\section*{Question: Cartesian 4f functions from powers of a null vector}

I need the seven real 4f functions of a Eu ion as polynomials in $x,y,z$, with signs that agree with the angular momentum ladder operators. I was given this generating function for the solid harmonics:
\begin{equation}
\frac{1}{l!}\left(z-\frac{t}{2}(x+iy)+\frac{1}{2t}(x-iy)\right)^{l}
=\sum_{m=-l}^{l}\frac{t^{m}\,r^{l}C_{lm}}{\sqrt{(l+m)!\,(l-m)!}} .
\label{claim}
\end{equation}
How does it follow, and how do the seven functions come out of it? I would also like to see numbers: if the Eu ion sits in an oxide film, which of the seven make up the 4f function that points at an oxygen neighbour?

\section*{Answer}

The plan is to show that angular momentum operators acting on the left side of (\ref{claim}) can be traded for derivatives in $t$. This gives the ladder relations of the coefficients. One value on the $z$ axis then fixes the remaining constant, and the multinomial theorem gives the polynomials.

\subsection*{Conventions}

Let $l$ be a non-negative integer, $x,y,z$ real, and $t$ a nonzero complex parameter that does not depend on position. Write $x_\pm=x\pm iy$ and $\rho^2=x^2+y^2=x_+x_-$. Angular momentum is measured in units of $\hbar$, so $\mathbf L=-i\,\mathbf r\times\nabla$ and $L_\pm=L_x\pm iL_y$.

The functions $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$ are spherical harmonics in Racah's normalisation, with $Y_{lm}$ orthonormal on the unit sphere. Their phases are those of Condon and Shortley, which are fixed by
\begin{equation}
L_\pm C_{lm}=\sqrt{(l\mp m)(l\pm m+1)}\;C_{l,m\pm1},
\qquad C_{l0}=P_l(\cos\theta),
\label{phase}
\end{equation}
where $P_l$ is the Legendre polynomial with $P_l(1)=1$. Since $\mathbf L$ acts on the angles and leaves $r$ alone, $r^lC_{lm}$ obeys the same ladder relations.

\subsection*{Step 1: the vector is null, so its powers are harmonic}

Call the bracket in (\ref{claim}) $w$. It is a scalar product without complex conjugation:
\begin{equation}
w=\mathbf a\cdot\mathbf r,\qquad
\mathbf a=\left(\frac{1}{2t}-\frac t2,\;-\frac i2\left(t+\frac1t\right),\;1\right).
\end{equation}
The square of this vector is
\begin{equation}
\mathbf a\cdot\mathbf a
=\frac14\left(\frac1t-t\right)^2-\frac14\left(\frac1t+t\right)^2+1
=-1+1=0 .
\end{equation}
Because $\nabla w=\mathbf a$ is constant, two derivatives give
\begin{equation}
\nabla^2w^l=l(l-1)\,w^{l-2}\,\mathbf a\cdot\mathbf a=0
\end{equation}
for $l\ge2$. For $l=0$ and $l=1$ the Laplacian vanishes because $w^l$ is at most linear in the coordinates.

\subsection*{Step 2: expand in powers of $t$}

The multinomial theorem gives
\begin{equation}
\frac{w^l}{l!}=\sum_{p+q+s=l}
\frac{1}{p!\,q!\,s!}\left(-\frac{x_+}{2}\right)^{p}\left(\frac{x_-}{2}\right)^{q}z^{s}\;t^{\,p-q}.
\label{multi}
\end{equation}
The exponent $m=p-q$ runs from $-l$ to $l$, because $p$ and $q$ are non-negative and $p+q\le l$. Collect equal powers:
\begin{equation}
\frac{w^l}{l!}=\sum_{m=-l}^{l}t^m G_{lm}(\mathbf r).
\label{G}
\end{equation}
Each $G_{lm}$ is a homogeneous polynomial of degree $l$. The Laplacian of the whole sum vanishes for every nonzero $t$, and the powers of $t$ are linearly independent, so $\nabla^2G_{lm}=0$ for each $m$ separately.

\subsection*{Step 3: trade angular momentum for derivatives in $t$}

Writing out the components of $-i\,\mathbf r\times\nabla$ gives
\begin{equation}
\begin{aligned}
L_+&=z\,(\partial_x+i\partial_y)-x_+\,\partial_z,\\
L_-&=-z\,(\partial_x-i\partial_y)+x_-\,\partial_z .
\end{aligned}
\end{equation}
Their action on the three coordinates is therefore
\begin{equation}
\begin{aligned}
L_+x_+&=0, & L_+x_-&=2z, & L_+z&=-x_+,\\
L_-x_+&=-2z, & L_-x_-&=0, & L_-z&=x_- .
\end{aligned}
\end{equation}
Apply this to $w=z-tx_+/2+x_-/(2t)$:
\begin{equation}
L_+w=\frac zt-x_+,\qquad L_-w=tz+x_- .
\label{Lw}
\end{equation}
Now compare with the derivative in the parameter:
\begin{equation}
t\,\partial_tw=-\frac{t x_+}{2}-\frac{x_-}{2t},\qquad
w+t\,\partial_tw=z-tx_+,\qquad
w-t\,\partial_tw=z+\frac{x_-}{t}.
\end{equation}
The right sides of (\ref{Lw}) are these combinations divided or multiplied by $t$:
\begin{equation}
L_+w=\frac1t\,(w+t\,\partial_tw),\qquad
L_-w=t\,(w-t\,\partial_tw).
\end{equation}
Both $L_\pm$ and $t\,\partial_t$ are first-order differential operators without a constant term, so each acts on a power by the chain rule, $Dw^l=l\,w^{l-1}Dw$. Hence
\begin{equation}
L_+w^l=\frac1t\,(l+t\,\partial_t)\,w^l,\qquad
L_-w^l=t\,(l-t\,\partial_t)\,w^l .
\label{trade}
\end{equation}

The same argument covers $L_z$. From $L_zx_\pm=\pm x_\pm$ and $L_zz=0$ one finds $L_zw=t\,\partial_tw$, hence $L_zw^l=t\,\partial_tw^l$. Comparing powers of $t$ gives $L_zG_{lm}=mG_{lm}$, so the exponent of $t$ is the magnetic quantum number.

\subsection*{Step 4: ladder relations and the square root}

Insert (\ref{G}) into the first relation of (\ref{trade}):
\begin{equation}
\sum_m t^m L_+G_{lm}=\sum_m (l+m)\,t^{m-1}G_{lm}.
\end{equation}
The coefficient of $t^m$ on the right comes from the term with index $m+1$. The second relation is treated likewise, and the result is
\begin{equation}
L_+G_{lm}=(l+m+1)\,G_{l,m+1},\qquad
L_-G_{lm}=(l-m+1)\,G_{l,m-1},
\label{Gladder}
\end{equation}
with $G_{lm}=0$ for $|m|>l$.

These factors differ from those in (\ref{phase}). Rescaling removes the difference. Define
\begin{equation}
S_{lm}=\sqrt{(l+m)!\,(l-m)!}\;G_{lm}.
\end{equation}
For $m<l$ the raising relation becomes
\begin{equation}
\begin{aligned}
L_+S_{lm}&=(l+m+1)\sqrt{\frac{(l+m)!\,(l-m)!}{(l+m+1)!\,(l-m-1)!}}\;S_{l,m+1}\\
&=(l+m+1)\sqrt{\frac{l-m}{l+m+1}}\;S_{l,m+1}
=\sqrt{(l-m)(l+m+1)}\;S_{l,m+1}.
\end{aligned}
\end{equation}
Replacing $m$ by $-m$ in the factors gives, for $m>-l$,
\begin{equation}
L_-S_{lm}=\sqrt{(l+m)(l-m+1)}\;S_{l,m-1}.
\end{equation}
So $S_{lm}$ and $r^lC_{lm}$ obey identical ladder relations. If they agree at $m=0$, they agree at every $m$: $L_+$ carries the equality up to $m=l$, $L_-$ carries it down to $m=-l$, and none of the factors on the way is zero.

\subsection*{Step 5: agreement at $m=0$}

For $m=0$ the sum (\ref{multi}) has $p=q$, so $x_+$ and $x_-$ enter through $\rho^2$:
\begin{equation}
S_{l0}=\sum_{k}c_k\,z^{l-2k}\rho^{2k},\qquad 0\le k\le l/2 .
\end{equation}
With $\nabla^2\rho^{2k}=4k^2\rho^{2k-2}$, Laplace's equation requires
\begin{equation}
4(k+1)^2c_{k+1}=-(l-2k)(l-2k-1)\,c_k .
\end{equation}
The whole polynomial is thus fixed by $c_0$, its coefficient of $z^l$.

The function $r^lC_{l0}=r^lP_l(z/r)$ is of the same type. It is harmonic, and since $P_l$ has the parity of $l$, it is a homogeneous polynomial in $z$ and $\rho^2$. On the positive $z$ axis it equals $z^l$, so its $c_0$ is 1. For $S_{l0}$ on that axis, $w=z$ gives $G_{l0}=z^l/l!$ and
\begin{equation}
S_{l0}=\sqrt{l!\,l!}\;\frac{z^l}{l!}=z^l .
\end{equation}
Its $c_0$ is also 1. Therefore $S_{l0}=r^lC_{l0}$, and by Step 4
\begin{equation}
S_{lm}=r^lC_{lm}\qquad(-l\le m\le l).
\end{equation}
Putting $G_{lm}=r^lC_{lm}/\sqrt{(l+m)!\,(l-m)!}$ into (\ref{G}) gives (\ref{claim}).

\subsection*{Step 6: the explicit polynomials}

Reading the coefficient of $t^m$ from (\ref{multi}) yields
\begin{equation}
r^lC_{lm}=\sqrt{(l+m)!\,(l-m)!}
\sum_{\substack{p+q+s=l\\ p-q=m}}
\frac{1}{p!\,q!\,s!}\left(-\frac{x_+}{2}\right)^{p}\left(\frac{x_-}{2}\right)^{q}z^{s}.
\label{explicit}
\end{equation}
The two constraints leave one free index. With $p=q+m$ and $s=l-m-2q$, the index $q$ runs over the integers that keep $p$, $q$ and $s$ non-negative.

Complex conjugation exchanges $x_+$ and $x_-$. Exchanging the names $p$ and $q$ afterwards restores the form of the sum for $-m$, up to the sign $(-1)^{p+q}=(-1)^{p-q}=(-1)^m$. Hence
\begin{equation}
C_{lm}^*=(-1)^m\,C_{l,-m}.
\label{conj}
\end{equation}

\subsection*{Step 7: the seven real f functions}

In a central field, a 4f orbital is a radial function, common to the whole shell, times an angular function with $l=3$. For $m\ge0$ the terms of (\ref{explicit}) are:

\begin{center}
\begin{tabular}{ccccc}
$m$ & $(p,q,s)$ & term & square root & $S_{3m}$\\ \hline
0 & $(0,0,3)$ & $z^3/6$ & 6 & $\frac12z(2z^2-3\rho^2)$\\
 & $(1,1,1)$ & $-\rho^2z/4$ & & \\
1 & $(1,0,2)$ & $-x_+z^2/4$ & $4\sqrt3$ & $-\frac{\sqrt3}{4}x_+(4z^2-\rho^2)$\\
 & $(2,1,0)$ & $x_+\rho^2/16$ & & \\
2 & $(2,0,1)$ & $x_+^2z/8$ & $2\sqrt{30}$ & $\frac{\sqrt{30}}{4}x_+^2z$\\
3 & $(3,0,0)$ & $-x_+^3/48$ & $12\sqrt5$ & $-\frac{\sqrt5}{4}x_+^3$
\end{tabular}
\end{center}

For $m>0$ form the real combinations
\begin{equation}
\begin{aligned}
\frac{1}{\sqrt2}\left(S_{3,-m}+(-1)^mS_{3m}\right)&=\sqrt2\,(-1)^m\,\mathrm{Re}\,S_{3m},\\
\frac{i}{\sqrt2}\left(S_{3,-m}-(-1)^mS_{3m}\right)&=\sqrt2\,(-1)^m\,\mathrm{Im}\,S_{3m},
\end{aligned}
\end{equation}
where (\ref{conj}) was used. The coefficient rows $(1,1)/\sqrt2$ and $(i,-i)/\sqrt2$ are orthonormal, so the change from complex to real functions is unitary. Together with $S_{30}$ this gives
\begin{equation}
\begin{aligned}
F_1&=\frac12\,z\,(2z^2-3x^2-3y^2),\\
F_2&=\frac{\sqrt6}{4}\,x\,(4z^2-x^2-y^2),\qquad
F_3=\frac{\sqrt6}{4}\,y\,(4z^2-x^2-y^2),\\
F_4&=\frac{\sqrt{15}}{2}\,z\,(x^2-y^2),\qquad
F_5=\sqrt{15}\,xyz,\\
F_6&=\frac{\sqrt{10}}{4}\,x\,(x^2-3y^2),\qquad
F_7=\frac{\sqrt{10}}{4}\,y\,(3x^2-y^2).
\end{aligned}
\label{seven}
\end{equation}
On the unit sphere, the functions $f_a=\sqrt{7/(4\pi)}\,F_a$ are orthonormal, because the $Y_{3m}$ are.

\subsection*{Step 8: the f function that points along a given direction}

Let $\mathbf n$ and $\mathbf u$ be unit vectors and consider
\begin{equation}
K(\mathbf n,\mathbf u)=\sum_{m}C_{3m}^*(\mathbf n)\,C_{3m}(\mathbf u)
=\sum_{a=1}^{7}F_a(\mathbf n)\,F_a(\mathbf u).
\end{equation}
The two sums agree because the change to real functions is unitary.

A rotation $Q$ maps harmonic homogeneous polynomials of degree 3 to polynomials of the same kind. These form a space of dimension 7, so the rotated $C_{3m}$ are linear combinations of the original ones. The rotation preserves integrals over the sphere and the $C_{3m}$ are orthogonal with a common norm, so the matrix of coefficients is unitary. Hence $K(Q\mathbf n,Q\mathbf u)=K(\mathbf n,\mathbf u)$.

Choose $Q$ so that $Q\mathbf n$ is the unit vector $\mathbf e_z$. At $x=y=0$, (\ref{explicit}) keeps the term $p=q=0$ and nothing else, so $C_{3m}(\mathbf e_z)$ is 1 for $m=0$ and 0 otherwise. Thus
\begin{equation}
K(\mathbf n,\mathbf u)=C_{30}(Q\mathbf u)=P_3(\mathbf e_z\cdot Q\mathbf u)=P_3(\mathbf n\cdot\mathbf u).
\end{equation}
The normalised f function with zero angular momentum about $\mathbf n$, positive towards $\mathbf n$, is $Y_{30}$ turned onto that axis. Call it $\sigma_{\mathbf n}$. Then
\begin{equation}
\sigma_{\mathbf n}(\mathbf u)=\sqrt{\frac{7}{4\pi}}\,P_3(\mathbf n\cdot\mathbf u)
=\sum_{a=1}^{7}F_a(\mathbf n)\,f_a(\mathbf u).
\label{sigma}
\end{equation}
The amplitude of each real function is its own polynomial evaluated at $\mathbf n$. Setting $\mathbf u=\mathbf n$ in $K$ gives $\sum_aF_a(\mathbf n)^2=P_3(1)=1$, so the squares are weights.

\subsection*{Numbers: a Eu ion and one oxygen neighbour}

Take a model Eu ion in a gate oxide, with an oxygen neighbour at the assumed displacement $(0.10,\,0.08,\,0.19)$ nm from it. The distance is 0.229 nm, and the unit vector towards the neighbour is
\begin{equation}
\mathbf n=(0.4364,\;0.3491,\;0.8292).
\end{equation}
For example, the second function in (\ref{seven}) has the amplitude
\begin{equation}
F_2(\mathbf n)=\frac{\sqrt6}{4}\,n_x\,(4n_z^2-n_x^2-n_y^2)=0.652.
\end{equation}
The seven amplitudes and weights are:

\begin{center}
\begin{tabular}{llcc}
function & angular form & $F_a(\mathbf n)$ & weight (\%)\\ \hline
$f_1$ & $z(2z^2-3x^2-3y^2)$ & $0.182$ & 3.3\\
$f_2$ & $x(4z^2-x^2-y^2)$ & $0.652$ & 42.5\\
$f_3$ & $y(4z^2-x^2-y^2)$ & $0.521$ & 27.2\\
$f_4$ & $z(x^2-y^2)$ & $0.110$ & 1.2\\
$f_5$ & $xyz$ & $0.489$ & 23.9\\
$f_6$ & $x(x^2-3y^2)$ & $-0.060$ & 0.4\\
$f_7$ & $y(3x^2-y^2)$ & $0.124$ & 1.5
\end{tabular}
\end{center}

In this model geometry $f_2$ has the largest weight, and $f_2$ and $f_3$ together supply 69.6\% of the 4f function that points at the oxygen neighbour. The amplitude of $f_6$ is negative because the neighbour lies in a direction where $x(x^2-3y^2)<0$; (\ref{sigma}) therefore adds $f_6$ with reversed sign.

The largest share passes from $f_1$ to the pair $f_2,f_3$, then to $f_4,f_5$ and finally to $f_6,f_7$ as the direction $\mathbf n$ tilts from the $z$ axis into the $xy$ plane. The curves show the weights $F_a(\mathbf n)^2$, summed over each pair, against the polar angle of $\mathbf n$; the azimuth drops out of these sums. The model neighbour, at 34.0° from the $z$ axis, lies close to the maximum for $f_2$ and $f_3$.

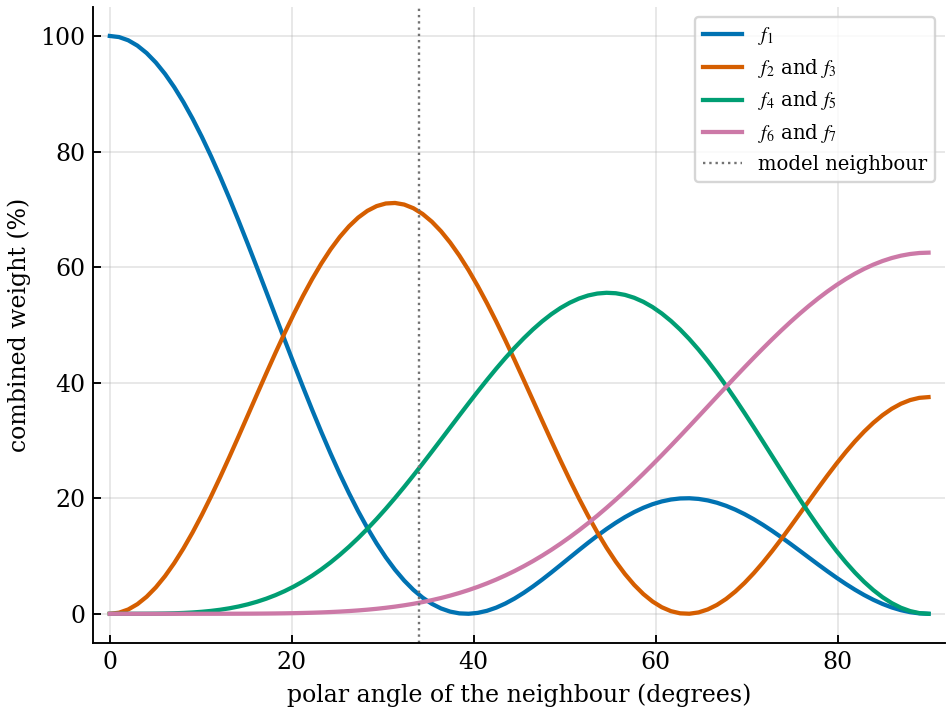

